## Inferring surface tension and inner angle from tombstoning lengths

A chip resistor has one end wetted by molten Sn–Pb solder. Take a model chip of length $L$, height $H$ and uniform density $\rho$, and work per unit width.

**Premises**

- The lower edge of the wetted end is a fixed hinge, a small gap above the pad. The dry end rests on a support that can push upward but cannot pull.
- Outside, a planar fillet reaches the top edge, at angle $\alpha$ from vertical. Underneath, solder wets a length $b$ from the hinge and ends in a planar surface at angle $\beta$ from vertical. Both angles lie between 0 and 90°.
- The liquid has uniform pressure equal to the ambient pressure, so pressure exerts no net torque. The surface tension is $\gamma$.

### Build the lifting condition

**Predict:** which component of each surface pull has a lever arm about the hinge?

At the top edge, the horizontal component $\gamma\sin\alpha$ acts at height $H$ and lifts the dry end. At the inner contact line, the downward component $\gamma\cos\beta$ acts at distance $b$ and holds the chip down. The weight $\rho gHL$ acts at $L/2$. If $N$ is the support's push per unit width,

$$NL=\tfrac12\rho gHL^2+\gamma b\cos\beta-\gamma H\sin\alpha .$$

The chip lifts when equilibrium would require $N<0$. For $\sin\alpha>(b/H)\cos\beta$ this means $L<L_c$, with

$$L_c^2=\frac{2\gamma}{\rho g}\left(\sin\alpha-\frac bH\cos\beta\right).$$

Otherwise no length lifts.

### The data

The following values are made for this exercise and rounded as data are. Model bars share $H=$ 0.23 mm, $\rho=$ 3800 kg/m³ and the same end profile, with $\alpha=$ 40°. Take $g=$ 9.81 m/s². The critical length was found for three wetted lengths:

| Bar | $b$ (mm) | $L_c$ (mm) |
|---|---:|---:|
| 1 | 0.04 | 3.34 |
| 2 | 0.16 | 1.80 |
| 3 | 0.10 | 2.68 |

The standard errors are $\sigma_L=$ 0.02 mm for each length and $\sigma_\alpha=$ 1° for the shared angle. These errors are independent; the other inputs are treated as exact. The unknowns are $\gamma$ and $\beta$.

### Invert the model

**Predict:** what should be plotted against $b$ to obtain a straight line?

Plot $L_c^2$. Bars 1 and 2 give its intercept $y_0$ and its downward slope $m$:

$$y_0=\frac{D}{b_2-b_1},\qquad m=\frac{L_1^2-L_2^2}{b_2-b_1},\qquad D=b_2L_1^2-b_1L_2^2 .$$

Here $y_0=$ 13.8 mm² and $m=$ 66.0 mm. The model identifies $y_0=2\gamma\sin\alpha/(\rho g)$ and $m=2\gamma\cos\beta/(\rho gH)$. Therefore

$$\gamma=\frac{\rho g y_0}{2\sin\alpha},\qquad \cos\beta=\frac{Hm\sin\alpha}{y_0}.$$

The results are $\gamma=$ 0.400 N/m and $\beta=$ 45.0°. They are parameters of this model solder joint.

**Check with bar 3.** Its $b$ is midway between the other two, so the line predicts $L_3^{\rm p}=\sqrt{(L_1^2+L_2^2)/2}=$ 2.68 mm. To first order,

$$\delta L_3^{\rm p}=\frac{L_1\delta L_1+L_2\delta L_2}{2L_3^{\rm p}},$$

which gives a standard error $\sigma_L/\sqrt2$. Adding the variance of the third reading gives $\sigma_L\sqrt{3/2}=$ 0.0245 mm for the difference. The observed difference is smaller than this. The check tests the straight line; it does not test $\alpha$, which is absent from the prediction.

The plot below shows $L_c^2$ against $b$ for the three bars, which share $H=$ 0.23 mm, $\rho=$ 3800 kg/m³ and $\alpha=$ 40°. The straight line is drawn through bars 1 and 2 only, and it meets the vertical axis at $y_0=$ 13.8 mm². The point for bar 3, which was not used to draw the line, falls almost exactly on it.

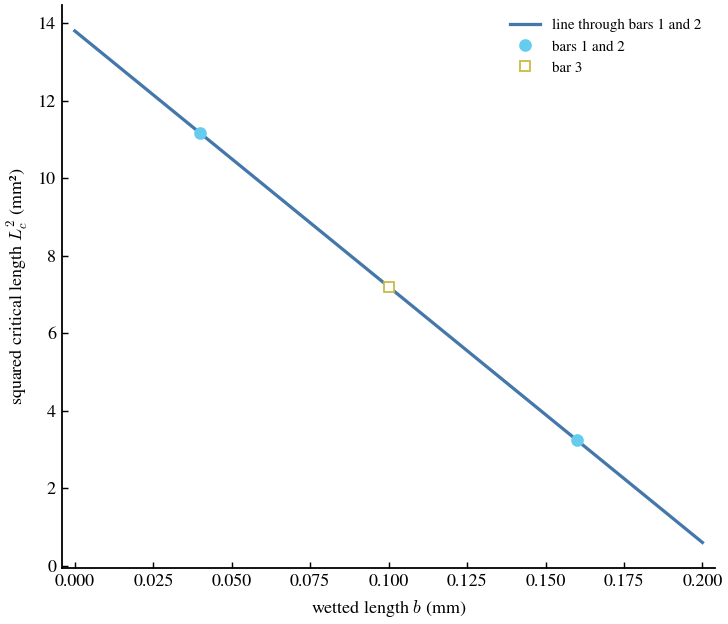

### Carry the errors through

**Predict:** if $\alpha$ was read too large, does the inferred $\gamma$ rise or fall?

It falls, because $\sin\alpha$ is in its denominator. Differentiating its logarithm gives, to first order,

$$\frac{\delta\gamma}{\gamma}=\frac{2(b_2L_1\delta L_1-b_1L_2\delta L_2)}{D}-\cot\alpha\,\delta\alpha .$$

For the inner angle, differentiate $\cos\beta=H\sin\alpha\,(L_1^2-L_2^2)/D$ and use $\delta(\cos\beta)=-\sin\beta\,\delta\beta$:

$$\delta\beta=-\cot\beta\left[K(L_2\delta L_1-L_1\delta L_2)+\cot\alpha\,\delta\alpha\right],$$

$$K=\frac{2(b_2-b_1)L_1L_2}{(L_1^2-L_2^2)D}.$$

Angle errors are in radians here. Independent errors add in squares:

$$\frac{\sigma_\gamma}{\gamma}=\sqrt{\frac{4\sigma_L^2(b_2^2L_1^2+b_1^2L_2^2)}{D^2}+\cot^2\alpha\,\sigma_\alpha^2},$$

$$\sigma_\beta=\cot\beta\sqrt{K^2\sigma_L^2(L_1^2+L_2^2)+\cot^2\alpha\,\sigma_\alpha^2}.$$

Thus $\sigma_\gamma=$ 0.0098 N/m and $\sigma_\beta=$ 1.3°. In both results the $\alpha$ term exceeds the length term. The product $\gamma\cos\beta=\rho gHm/2$ is free of the error in $\alpha$.

### Return to the chip resistor

Let the chip have $L=$ 0.60 mm and the same $H$, $\rho$, $\gamma$ and angles as the bars.

**Predict:** does more wetting underneath help or hinder lifting?

It hinders lifting, since the holding torque grows with $b$. Setting $L_c=L$ gives the threshold

$$b_*=\frac{y_0-L^2}{m}=\text{0.204}\ \text{mm}.$$

In this model the chip lifts for $b<b_*$ and stays down for $b>b_*$.